# Return flow in a shallow melt layer driven by buoyancy and Marangoni stress

## Premises

**Lecturer:** A melt layer of depth $h$ lies on a solid floor at $z=0$ and has a free surface at $z=h$. The $z$ axis points up and the $x$ axis points toward the cold side. The horizontal temperature gradient has magnitude $G>0$, so $\partial T/\partial x=-G$.

**Student:** What do you assume about the melt itself?

**Lecturer:** These premises hold throughout:

- The flow is steady, laminar and two-dimensional. We treat the region away from the end walls, where the velocity is horizontal and depends on height alone: $u=u(z)$, $w=0$.
- The Boussinesq approximation applies. The density is the constant $\rho$ except in the weight, where it is $\rho[1-\beta(T-T_0)]$ with $\beta>0$.
- The viscosity $\mu$ is constant, and $\nu=\mu/\rho$.
- The surface tension $\gamma$ falls linearly with temperature. I write $\gamma_T=|d\gamma/dT|$, so $d\gamma/dT=-\gamma_T$.
- The melt sticks to the floor. The gas above has uniform pressure and exerts no shear stress.
- The surface is flat, and no net volume crosses a vertical section: $\int_0^h u\,dz=0$.
- Floor and surface are thermally insulated, and viscous heating is left out.

## Problem 1: From the temperature gradient to the velocity

**Task.** Show that the velocity obeys $\mu u'''=-\rho g\beta G$, where a prime denotes $d/dz$.

**Solution.**

**Student:** The Navier–Stokes equation is nonlinear. Are you going to drop the inertia because the flow is slow?

**Lecturer:** No slowness is needed. The inertia term in the $x$ direction is $\rho(u\,\partial_x u+w\,\partial_z u)$. The first part vanishes because $u$ does not depend on $x$, and the second because $w=0$. The two momentum equations become

$$0=-\frac{\partial p}{\partial x}+\mu u'',\qquad 0=-\frac{\partial p}{\partial z}-\rho g\,[1-\beta(T-T_0)].$$

**Student:** There are two equations but three unknowns, $p$, $u$ and $T$.

**Lecturer:** Eliminate the pressure. Differentiate the first equation with respect to $z$ and the second with respect to $x$:

$$\frac{\partial^2p}{\partial z\,\partial x}=\mu u''',\qquad \frac{\partial^2p}{\partial x\,\partial z}=\rho g\beta\frac{\partial T}{\partial x}=-\rho g\beta G.$$

The mixed derivatives are equal, so

$$\mu u'''=-B,\qquad B=\rho g\beta G.$$

**Student:** But the flow carries heat. Warm melt moves one way near the surface and cooler melt comes back below. Why should the horizontal gradient be the same at every depth?

**Lecturer:** Try the temperature $T=T_0-Gx+\theta(z)$. With thermal diffusivity $\kappa$, the steady heat equation $u\,\partial_xT=\kappa\,\partial_z^2T$ gives

$$\kappa\theta''=-Gu.$$

Integrate from the insulated floor, where $\theta'(0)=0$:

$$\theta'(z)=-\frac{G}{\kappa}\int_0^z u\,dz'.$$

At the surface this is zero, because the net flux is zero. The insulated surface is therefore satisfied as well. The flow changes the vertical temperature profile through $\theta(z)$, but $\partial T/\partial x$ remains $-G$ at every height.

**Student:** Then $\theta$ still changes the weight of the melt.

**Lecturer:** It does, and it adds a function of $z$ alone to the pressure. That function drops out of $\partial p/\partial x$, so it has no effect on $u$.

## Problem 2: The pull of the surface

**Task.** Find the condition that the surface tension gradient imposes on $u'$ at $z=h$.

**Solution.**

**Student:** The hot side has the lower surface tension. Is the surface pulled toward the hot side or the cold side?

**Lecturer:** Take a strip of surface between $x$ and $x+dx$, with unit width. Its cold end is pulled in the $+x$ direction with force $\gamma(x+dx)$, and its hot end in the $-x$ direction with force $\gamma(x)$. The melt below drags on the strip with force $-\mu u'(h)\,dx$. The strip has no mass, so the forces add to zero:

$$\gamma(x+dx)-\gamma(x)-\mu u'(h)\,dx=0.$$

Dividing by $dx$ gives

$$\mu u'(h)=\frac{d\gamma}{dT}\frac{\partial T}{\partial x}=(-\gamma_T)(-G)=\gamma_TG.$$

I call this stress $\tau=\gamma_TG$. It is positive, so the surface is pulled toward the cold side.

**Student:** You used the temperature gradient at the surface. Does $\theta(h)$ enter?

**Lecturer:** $\theta(h)$ is the same at every $x$. It shifts the surface temperature and leaves its gradient at $-G$.

## Problem 3: Marangoni stress alone

**Task.** Set $B=0$. Find the velocity profile and the surface speed.

**Solution.**

**Student:** With a stress $\tau$ at the top and a fixed floor, I get a linear profile $u=\tau z/\mu$. The surface speed is then $\tau h/\mu$.

**Lecturer:** Check its flux.

**Student:** It is $\tau h^2/(2\mu)$, which is not zero.

**Lecturer:** So your profile breaks the condition of no net flux. The equation $\mu u'''=0$ also allows a quadratic term. With no slip at the floor, write

$$\mu u=Az^2+Cz.$$

The surface stress and the flux require

$$2Ah+C=\tau,\qquad \frac{Ah^3}{3}+\frac{Ch^2}{2}=0.$$

The second equation gives $C=-2Ah/3$. Put into the first, this gives $4Ah/3=\tau$, hence

$$A=\frac{3\tau}{4h},\qquad C=-\frac{\tau}{2}.$$

With the scaled height $\eta=z/h$, the profile is

$$u_M=U_M(3\eta^2-2\eta),\qquad U_M=\frac{\tau h}{4\mu}=\frac{\gamma_TGh}{4\mu}.$$

**Student:** That is a quarter of my speed. Where did the other three quarters go?

**Lecturer:** Into the pressure that drives the melt back. The first momentum equation gives $\partial p/\partial x=\mu u''=3\tau/(2h)$. A pressure gradient of this size, acting alone on a layer with a stress-free surface, drives the velocity

$$u_p=-\frac{1}{\mu}\frac{\partial p}{\partial x}\left(hz-\frac{z^2}{2}\right).$$

Its flux is $-\tau h^2/(2\mu)$, which cancels the flux of your linear profile. Its surface value is $-3\tau h/(4\mu)$. Added to your $\tau h/\mu$, it leaves $\tau h/(4\mu)$.

**Student:** And where does the flow turn round?

**Lecturer:** At the zero of $3\eta^2-2\eta$ above the floor, which is $\eta=2/3$. The melt above this height moves toward the cold side, and the melt below it moves toward the hot side.

## Problem 4: Buoyancy alone

**Task.** Set $\tau=0$ and keep $B$. Find the velocity profile and the surface speed.

**Solution.**

**Student:** Now the surface is free of stress. I would integrate $\mu u'''=-B$ three times.

**Lecturer:** Yes. No slip removes the constant, and

$$\mu u=-\frac{Bz^3}{6}+Az^2+Cz.$$

The stress-free surface and the zero flux give

$$-\frac{Bh^2}{2}+2Ah+C=0,\qquad -\frac{Bh^4}{24}+\frac{Ah^3}{3}+\frac{Ch^2}{2}=0.$$

**Student:** From the first, $C=Bh^2/2-2Ah$. Substituting into the second, I find

$$-\frac{Bh^4}{24}+\frac{Ah^3}{3}+\frac{Bh^4}{4}-Ah^3=0.$$

So $2Ah^3/3=5Bh^4/24$.

**Lecturer:** Which means

$$A=\frac{5Bh}{16},\qquad C=-\frac{Bh^2}{8}.$$

Bring the three terms to a common denominator:

$$u_B=U_B(-8\eta^3+15\eta^2-6\eta),\qquad U_B=\frac{Bh^3}{48\mu}=\frac{g\beta Gh^3}{48\nu}.$$

**Student:** At $\eta=1$ the bracket is $-8+15-6=1$, so $U_B$ is the surface speed. But how do I know the sign is right? I could have lost a minus in the cross-differentiation.

**Lecturer:** Use the weight of the melt. At a given height the colder melt is denser, so the pressure rises faster with depth on the cold side. Relative to the surface, the pressure near the floor therefore pushes toward the hot side. The profile agrees: its slope at the floor is $C/\mu=-Bh^2/(8\mu)$, which is negative. Zero net flux then requires motion toward the cold side higher up.

**Student:** Does this flow also turn at two thirds of the depth?

**Lecturer:** No. Apart from the floor, the zeros satisfy $8\eta^2-15\eta+6=0$. The root inside the layer is

$$\eta_B=\frac{15-\sqrt{33}}{16},$$

which is 0.578. This lies below $2/3$.

## Problem 5: Both drives together

**Task.** Find the surface speed when both drives act, and the depth at which they contribute equally.

**Solution.**

**Student:** You will tell me to add the two speeds. I am suspicious of adding solutions in fluid mechanics.

**Lecturer:** Then check each condition for $u=u_M+u_B$:

- The equation: $\mu u'''=0-B=-B$.
- The surface stress: $\mu u'(h)=\tau+0=\tau$.
- The floor: $u(0)=0+0=0$.
- The flux: $\int_0^hu\,dz=0+0=0$.

All four are linear in $u$, and the nonlinear inertia term vanished in Problem 1. A cubic with four conditions of this kind has one solution, since the two equations for $A$ and $C$ have the nonzero determinant $2h^3/3$. The sum is that solution.

**Student:** So the surface speed toward the cold side is

$$\boxed{u(h)=G\left[\frac{g\beta h^3}{48\nu}+\frac{\gamma_Th}{4\mu}\right].}$$

**Lecturer:** Yes. Now divide the first part by the second, using $\mu=\rho\nu$:

$$\frac{U_B}{U_M}=\frac{\rho g\beta h^2}{12\gamma_T}=\left(\frac{h}{h_*}\right)^2,\qquad \boxed{h_*^2=\frac{12\gamma_T}{\rho g\beta}.}$$

The two contributions to the surface speed are equal at $h=h_*$. Marangoni stress contributes more in a shallower layer, and buoyancy in a deeper one.

**Student:** Surely a steeper temperature gradient helps buoyancy?

**Lecturer:** It helps both by the same factor, because each speed is proportional to $G$. The gradient cancels from the ratio, and so does the viscosity. Depth does not cancel: at fixed $G$, $U_M$ grows as $h$ and $U_B$ as $h^3$.

**Student:** And the height where the joint flow turns?

**Lecturer:** Divide the velocity by $\eta$ and set the rest to zero:

$$U_B(-8\eta^2+15\eta-6)+U_M(3\eta-2)=0.$$

At $\eta_B$ the first term is zero and the second is negative. At $\eta=2/3$ the first is $4U_B/9$ and the second is zero. The left side changes sign in between, so the joint flow turns between $\eta_B$ and $2/3$. It turns once inside the layer: the left side is a concave quadratic, negative at the floor and positive at the surface.

## Problem 6: Can the surface stay flat?

**Task.** Find the pressure gradient along $z=h$ and the surface tilt that would balance it.

**Solution.**

**Student:** Here is my real objection. You said the gas pressure is uniform. In Problem 3 you found a pressure gradient in the melt, right up to the surface. A flat surface cannot balance both.

**Lecturer:** The objection is sound, and it can be turned into a test. Add the results for the two drives:

$$\left.\frac{\partial p}{\partial x}\right|_{h}=\mu u''(h)=-Bh+2\left(\frac{3\tau}{4h}+\frac{5Bh}{16}\right)=\frac{3\tau}{2h}-\frac{3Bh}{8}.$$

Let the true surface stand at $h+\zeta(x)$. To first order in $\zeta$, and with the density taken as $\rho$, the extra melt raises the pressure at $z=h$ by $\rho g\zeta$. Therefore

$$\frac{d\zeta}{dx}=\frac{1}{\rho g}\left(\frac{3\tau}{2h}-\frac{3Bh}{8}\right).$$

**Student:** Does surface tension not add a capillary pressure?

**Lecturer:** Capillary pressure is proportional to curvature. The slope found here is the same at every $x$, so the tilted surface has no curvature and there is no capillary pressure. The flat-surface premise is consistent when the height change over the length of the film is small compared with $h$.

**Student:** The two drives enter with opposite signs, though they push the surface melt the same way.

**Lecturer:** Marangoni stress piles melt up on the cold side, and buoyancy lowers the surface there. With $B=12\tau/h_*^2$ the slope becomes

$$\frac{d\zeta}{dx}=\frac{3\tau}{2\rho gh}\left(1-\frac{3h^2}{h_*^2}\right).$$

It vanishes at $h=h_*/\sqrt3$. At that depth the surface is level although both drives act.

## Problem 7: A model silicon melt film

**Task.** Apply the result to a model silicon melt film of depth 1 mm and length 50 mm, under a lateral gradient of 10 K/m, with $g=$ 9.81 m/s². Find the surface speed, the share of buoyancy and the surface tilt.

**Solution.**

**Student:** Which properties do we put in for the melt?

**Lecturer:** Assumed ones, so the answers belong to the model:

| Assumed property | Value |
|---|---|
| density $\rho$ | 2500 kg/m³ |
| viscosity $\mu$ | 8 × 10⁻⁴ Pa s |
| volume expansion $\beta$ | 10⁻⁴ 1/K |
| surface tension coefficient $\gamma_T$ | 10⁻⁴ N/(m K) |

The formulas of Problems 3 and 4 give:

| Contribution | Surface speed toward the cold side |
|---|---|
| Marangoni, $U_M$ | 0.3125 mm/s |
| buoyancy, $U_B$ | 6.387 × 10⁻⁴ mm/s |
| sum, $u(h)$ | 0.3131 mm/s |

**Student:** So buoyancy hardly counts. Is that because you chose a weak gradient?

**Lecturer:** No, the gradient cancels from the ratio. The depth of equal drive is $h_*=$ 22.1 mm, more than ten times the depth of the film. The ratio $U_B/U_M=(h/h_*)^2$ is 0.00204, which is below one hundredth.

The surface speed toward the cold side is plotted against the depth $h$, together with its two contributions, for a gradient held at 10 K/m and with $g$ and the assumed melt properties unchanged. The lines for $U_M$ and $U_B$ cross at $h_*$, and the sum follows $U_M$ in much shallower layers and $U_B$ in much deeper ones.

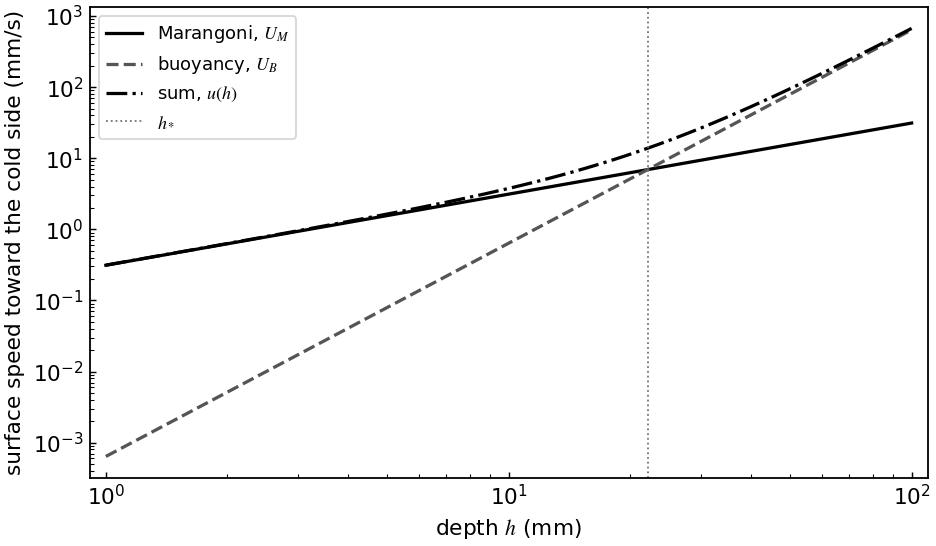

**Student:** But you assumed $\gamma_T$. Suppose it is too large.

**Lecturer:** Ask how small it must be for equal drives at this depth. Solving $h_*=h$ for the coefficient gives

$$\gamma_T=\frac{\rho g\beta h^2}{12},$$

which is 2.04 × 10⁻⁷ N/(m K) with the other values unchanged. The assumed coefficient would have to fall by a factor of more than one hundred before buoyancy matched it.

**Student:** And where does this film turn round?

**Lecturer:** The turning condition of Problem 5 gives a height of 0.6664 mm above the floor. It lies below two thirds of the depth, as it must when buoyancy takes part.

**Student:** That leaves my flat surface.

**Lecturer:** The slope from Problem 6 is 6.08 × 10⁻⁵, and it is positive: the melt stands higher on the cold side. Over the whole film the height changes by 0.00304 mm. This is less than one hundredth of the depth, so the model film satisfies the flatness test.

**Student:** Then if I double the gradient, I double the surface speed and the tilt, but buoyancy keeps the same share?

**Lecturer:** Yes, under the same premises. To raise the share of buoyancy in this melt under the same gravity, make the film deeper: the ratio $U_B/U_M$ grows as $h^2$.